# Thermal diffusion factor of a binary mixture

## 1. Premises and conventions

- Dilute classical gas of species 1 and 2, masses $m_1,m_2$, mole fractions $x_1+x_2=1$, total number density $n$.
- Elastic binary collisions of structureless particles. The cross section $d\sigma_{ij}$ depends on the relative speed $g$ and the deflection angle $\chi$. There are no reactions.
- Steady gas, zero mass-average velocity, uniform pressure $p=nkT$, no external force, first order in the gradients.

The thermal diffusion factor $\alpha_T$ and ratio $k_T$ are defined at zero relative diffusion by

$$\nabla x_1=-k_T\nabla\ln T,\qquad k_T=\alpha_T x_1x_2 .$$

Thus $\alpha_T>0$ means that species 1 is enriched on the cold side.

Notation: $M_i=m_i/(m_1+m_2)$, $\mu=m_1m_2/(m_1+m_2)$, $\mathbf W_i=\sqrt{m_i/2kT}\,\mathbf c_i$, and $\mathbf S(\mathbf W)=\mathbf W(W^2-\tfrac52)$.

## 2. Linearised equation and trial function

Put $f_i=f_i^0(1+\phi_i)$ with $f_i^0$ the local Maxwellian. Since $n_i=x_ip/kT$, the Boltzmann equation becomes

$$f_i^0\,\mathbf c_i\cdot\left[\nabla\ln x_i+(W_i^2-\tfrac52)\nabla\ln T\right]=\sum_j J_{ij}(\phi).$$

The source is a vector contraction, so $\phi_i$ is $\mathbf c_i$ dotted into a vector function of $W_i^2$. Expand this function in Sonine polynomials of index 3/2.

- Order 0 carries the diffusion velocity. Zero relative diffusion and zero mass-average velocity make it vanish for both species. Order 0 alone then gives $\phi_i=0$, $\nabla x_1=0$ and $\alpha_T=0$.
- Order 1 is therefore the lowest that can contribute:

$$\phi_i=\frac{m_i}{kT}(W_i^2-\tfrac52)\,\mathbf c_i\cdot\mathbf h_i=\sqrt{\frac{2m_i}{kT}}\;\mathbf S(\mathbf W_i)\cdot\mathbf h_i .$$

The vectors $\mathbf h_i$ follow from projecting the equation on $m_i\mathbf c_i$ and on $\boldsymbol\psi_i=m_i\mathbf c_i(W_i^2-\tfrac52)=\sqrt{2m_ikT}\,\mathbf S(\mathbf W_i)$. With the Maxwellian averages $\langle W^2(W^2-\tfrac52)\rangle=0$ and $\langle W^2(W^2-\tfrac52)^2\rangle=\tfrac{15}{4}$, the left sides are

$$p\nabla x_i\qquad\text{and}\qquad \tfrac52\,p\,x_i\nabla\ln T .$$

On the right, collisions with species $j$ change a quantity $\psi_i$ at the linearised rate $\int f_i^0f_j^0(\phi_i+\phi_j)(\psi_i'-\psi_i)\,g\,d\sigma_{ij}\,d\mathbf c_i\,d\mathbf c_j$.

## 3. Collision variables

Let $\boldsymbol{\mathcal G}$ and $\boldsymbol\gamma=\sqrt{\mu/2kT}\,\mathbf g$ be the reduced centre-of-mass and relative velocities. Then

$$\mathbf W_1=\sqrt{M_1}\boldsymbol{\mathcal G}+\sqrt{M_2}\boldsymbol\gamma,\qquad \mathbf W_2=\sqrt{M_2}\boldsymbol{\mathcal G}-\sqrt{M_1}\boldsymbol\gamma .$$

This transformation is orthogonal, so both new vectors have the weight $\pi^{-3/2}e^{-(\cdot)^2}$. A collision turns $\boldsymbol\gamma$ into $\boldsymbol\gamma'$ of equal length and leaves $\boldsymbol{\mathcal G}$ unchanged. Define

$$Q^{(l)}=\int(1-\cos^l\chi)\,d\sigma,\qquad \Omega^{(l,s)}=\sqrt{\frac{kT}{2\pi\mu}}\int_0^\infty e^{-\gamma^2}\gamma^{2s+3}Q^{(l)}d\gamma ,$$

so that $\langle gQ^{(l)}\gamma^{2s}\rangle=8\Omega^{(l,s)}$. Without pair indices, $\Omega$ refers to the pair 1–2. A star denotes division by the rigid-sphere value, which gives

$$A^*=\frac{\Omega^{(2,2)}}{2\Omega^{(1,1)}},\quad C^*=\frac{\Omega^{*(1,2)}}{\Omega^{*(1,1)}}=\frac{\Omega^{(1,2)}}{3\Omega^{(1,1)}},\quad B^*=\frac{5\Omega^{(1,2)}-\Omega^{(1,3)}}{3\Omega^{(1,1)}} .$$

**Decomposition.** For $a^2+b^2=1$, expanding the cube gives

$$\begin{aligned}\mathbf S(a\boldsymbol{\mathcal G}+b\boldsymbol\gamma)={}&a^3\mathbf S(\boldsymbol{\mathcal G})+a^2b\left[(\mathcal G^2-\tfrac52)\boldsymbol\gamma+2(\boldsymbol{\mathcal G}\cdot\boldsymbol\gamma)\boldsymbol{\mathcal G}\right]\\&+ab^2\left[(\gamma^2-\tfrac52)\boldsymbol{\mathcal G}+2(\boldsymbol{\mathcal G}\cdot\boldsymbol\gamma)\boldsymbol\gamma\right]+b^3\mathbf S(\boldsymbol\gamma).\end{aligned}$$

Averaged over $\boldsymbol{\mathcal G}$, only the last term survives:

$$\langle\mathbf S(a\boldsymbol{\mathcal G}+b\boldsymbol\gamma)\rangle_{\mathcal G}=b^3\mathbf S(\boldsymbol\gamma).\tag{1}$$

Now multiply by the same expansion of $\mathbf S(c\boldsymbol{\mathcal G}+d\boldsymbol\gamma')$, $c^2+d^2=1$. Terms of different degree are orthogonal. The equal-degree products of the four brackets average to

- $\tfrac{15}{4}$,
- $(\tfrac52+5)\,\boldsymbol\gamma\cdot\boldsymbol\gamma'=\tfrac{15}2\gamma^2\cos\chi$,
- $\tfrac32(\gamma^2-\tfrac52)^2+2\gamma^2(\gamma^2-\tfrac52)+2\gamma^4\cos^2\chi$,
- $\gamma^2(\gamma^2-\tfrac52)^2\cos\chi$.

Subtract the value at $\chi=0$. With $\mathbf V=c\boldsymbol{\mathcal G}+d\boldsymbol\gamma$ and $\mathbf V'=c\boldsymbol{\mathcal G}+d\boldsymbol\gamma'$,

$$\begin{aligned}\langle\mathbf S(\mathbf W)\cdot[\mathbf S(\mathbf V')-\mathbf S(\mathbf V)]\rangle_{\mathcal G}={}&-\left[\tfrac{15}2a^2c^2bd\,\gamma^2+b^3d^3\gamma^2(\gamma^2-\tfrac52)^2\right](1-\cos\chi)\\&-2ac\,b^2d^2\gamma^4(1-\cos^2\chi).\end{aligned}$$

Integration over $g\,d\sigma$ and $\boldsymbol\gamma$, with $\beta=\tfrac{25}{4}-3B^*$, yields

$$-8\Omega^{(1,1)}\left[\tfrac{15}2a^2c^2bd+4ac\,b^2d^2A^*+\beta\,b^3d^3\right].\tag{2}$$

## 4. Momentum balance

Like collisions conserve the momentum of species 1. In unlike ones $m_1(\mathbf c_1'-\mathbf c_1)=\mu(\mathbf g'-\mathbf g)$, whose azimuthal average is $-\mu\mathbf g(1-\cos\chi)$. Using (1) and isotropy,

$$p\nabla x_1=-\tfrac23n^2x_1x_2\,\mu\,(M_2\mathbf h_1-M_1\mathbf h_2)\,\langle gQ^{(1)}\gamma^2(\gamma^2-\tfrac52)\rangle .$$

The average is $8(\Omega^{(1,2)}-\tfrac52\Omega^{(1,1)})=4\Omega^{(1,1)}(6C^*-5)$. With $K=\tfrac{16}3n^2\mu\,\Omega^{(1,1)}$,

$$p\nabla x_1=-\tfrac12Kx_1x_2(6C^*-5)(M_2\mathbf h_1-M_1\mathbf h_2).\tag{3}$$

## 5. Heat-flux balance

By isotropy, a term of $\phi_j$ contributes $\tfrac23\sqrt{m_im_j}\,\mathbf h_j$ times (2) times the two number densities.

- **Unlike, direct** ($a=c=\sqrt{M_1}$, $b=d=\sqrt{M_2}$): $-Kx_1x_2P_1\mathbf h_1$ with $P_1=\tfrac{15}2M_1^2+4M_1M_2A^*+\beta M_2^2$.
- **Unlike, cross** ($a=d=\sqrt{M_2}$, $c=\sqrt{M_1}$, $b=-\sqrt{M_1}$): $+Kx_1x_2P_{12}\mathbf h_2$ with $P_{12}=M_1M_2(\tfrac{15}2+\beta)-4M_1M_2A^*$.
- **Like**: both partners carry $\mathbf h_1$. At $M_1=M_2=\tfrac12$ the two brackets of (2) add up to $A^*$ of the pair 1–1, so the term is $-\tfrac83n^2x_1^2m_1\Omega_{11}^{(2,2)}\mathbf h_1=-Kx_1^2(e_1/M_2)\mathbf h_1$, where $e_i=\Omega_{ii}^{(2,2)}/2\Omega_{12}^{(1,1)}$.

Set $\mathbf h_i=-\tfrac52(p/K)\,y_i\nabla\ln T$. After division by $x_i$,

$$\begin{aligned}(x_1e_1/M_2+x_2P_1)\,y_1-x_2P_{12}\,y_2&=1,\\-x_1P_{12}\,y_1+(x_2e_2/M_1+x_1P_2)\,y_2&=1,\end{aligned}$$

where $P_2$ is $P_1$ with the indices 1 and 2 exchanged. Equation (3) and the definition of $\alpha_T$ give

$$\alpha_T=\tfrac54(6C^*-5)(M_1y_2-M_2y_1).$$

## 6. Result

Cramer's rule gives $M_1y_2-M_2y_1=(S_1x_1-S_2x_2)/\Delta$, with $\Delta$ the determinant and

$$S_1=\frac{M_1e_1}{M_2}+M_1P_{12}-M_2P_2 .$$

Inserting $P_{12}$, $P_2$ and $M_1+M_2=1$, the $\beta$ terms cancel. Writing $\tfrac45\Delta$ as a quadratic form in $x_1,x_2$,

$$\boxed{\alpha_T=(6C^*-5)\,\frac{S_1x_1-S_2x_2}{Q_1x_1^2+Q_2x_2^2+Q_{12}x_1x_2}}$$

$$S_1=\frac{M_1}{M_2}e_1-4M_1M_2A^*-\tfrac{15}2M_2(M_2-M_1),\qquad Q_1=\tfrac45\,\frac{e_1P_2}{M_2},$$

$$Q_{12}=\tfrac45\,\frac{e_1e_2}{M_1M_2}+6\beta(M_1-M_2)^2+\tfrac{16}5M_1M_2A^*(\tfrac{15}2+\beta).$$

$S_2$ and $Q_2$ follow by exchanging 1 and 2. The last two terms of $Q_{12}$ are $\tfrac45(P_1P_2-P_{12}^2)$.

**Consequences**

- $\beta\,\Omega^{(1,1)}=\tfrac18\langle gQ^{(1)}\gamma^2(\gamma^2-\tfrac52)^2\rangle>0$. Hence $Q_1,Q_2,Q_{12}>0$ and the denominator is positive.
- Maxwell forces (potential $\propto1/r^4$): lengths scale as $g^{-1/2}$, so $Q^{(1)}\propto1/g$, $C^*=5/6$ and $\alpha_T=0$.
- If $C^*(T)$ crosses $5/6$ at a temperature where $S_1x_1\ne S_2x_2$, $\alpha_T$ changes sign there. It also vanishes where $S_1x_1=S_2x_2$.
- Mechanically identical species have $e_i=A^*$, $M_i=\tfrac12$, so $S_1=S_2=0$ and $\alpha_T=0$.

## 7. Illustration: H atoms in H$_2$ near a hot filament

Species 1 is H$_2$ (2.016 amu), species 2 is H (1.008 amu). Take a point at 2300 K with H mole fraction 0.1 and a temperature gradient of 200 K/mm towards the filament.

**Assumed collision model:** isotropic scattering with total cross section $\pi d_{ij}^2(E_0/\varepsilon)^\omega$, $\varepsilon=\tfrac12\mu_{ij}g^2=kT\gamma^2$, and a common $E_0$. Assumed parameters are $\omega=$ 0.2, $d_{11}=$ 0.28 nm, $d_{12}=$ 0.25 nm and $d_{22}=$ 0.22 nm.

Isotropy gives $Q^{(2)}=\tfrac23Q^{(1)}$, and $\int_0^\infty e^{-\gamma^2}\gamma^{2s+3-2\omega}d\gamma=\tfrac12\Gamma(s+2-\omega)$. Therefore

$$A^*=C^*=1-\frac\omega3,\quad B^*=\frac{(3-\omega)(1+\omega)}3,\quad e_1=\sqrt{2M_2}\,\frac{d_{11}^2}{d_{12}^2}\left(1-\frac\omega3\right),$$

and $e_2$ by exchange of indices. $E_0$ and $T$ cancel, so $\alpha_T$ of this model does not depend on temperature.

| Quantity | Value |
|---|---|
| $C^*$ | 0.933 |
| $S_1$ | 1.92 |
| $S_2$ | −2.08 |
| $\alpha_T$ | 0.176 |
| $k_T$ | 0.0159 |

At zero relative diffusion $\nabla x_{\rm H}=-\nabla x_1=k_T\nabla T/T$. The model's H mole fraction thus rises towards the filament by 0.00138 per mm.

The magnitude of $\alpha_T$ grows with the H mole fraction, except at $\omega=\tfrac12$, where $C^*=5/6$ and $\alpha_T$ vanishes at every composition; for the largest $\omega$ shown, $\alpha_T$ is negative. The curves give $\alpha_T$ of the model against $x_{\rm H}$ for four values of $\omega$, with the masses of H$_2$ and H and with $d_{11}=$ 0.28 nm, $d_{12}=$ 0.25 nm and $d_{22}=$ 0.22 nm held fixed.

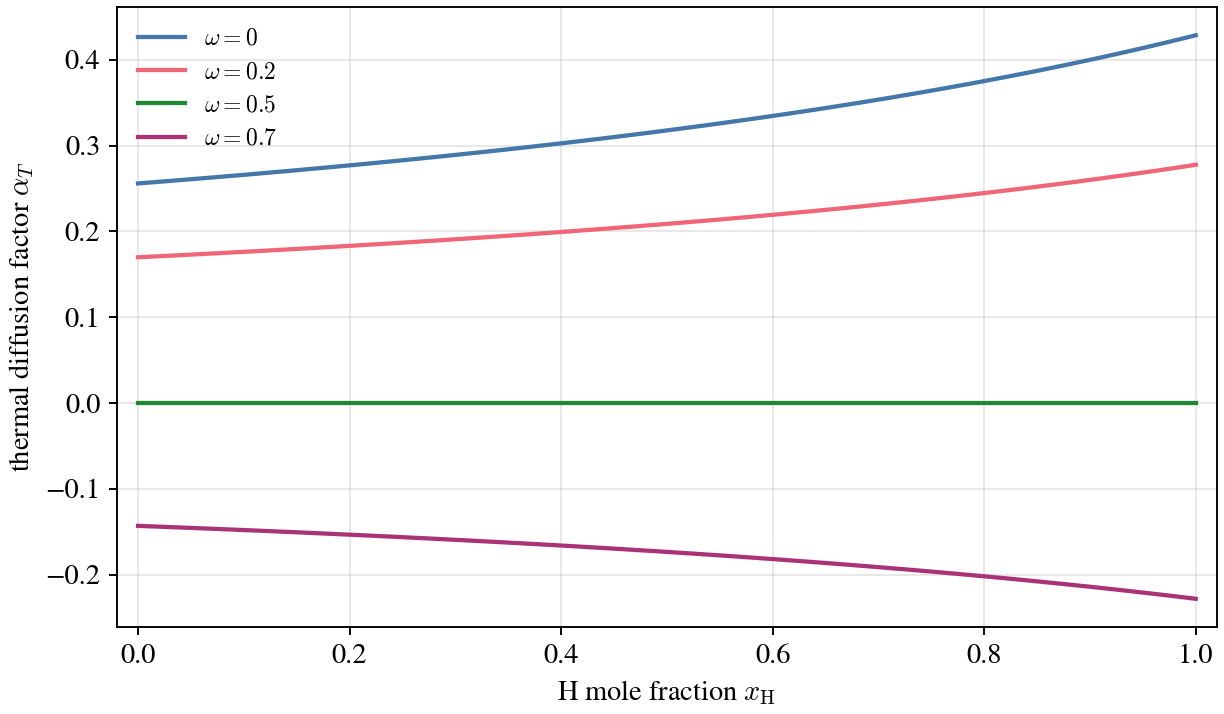

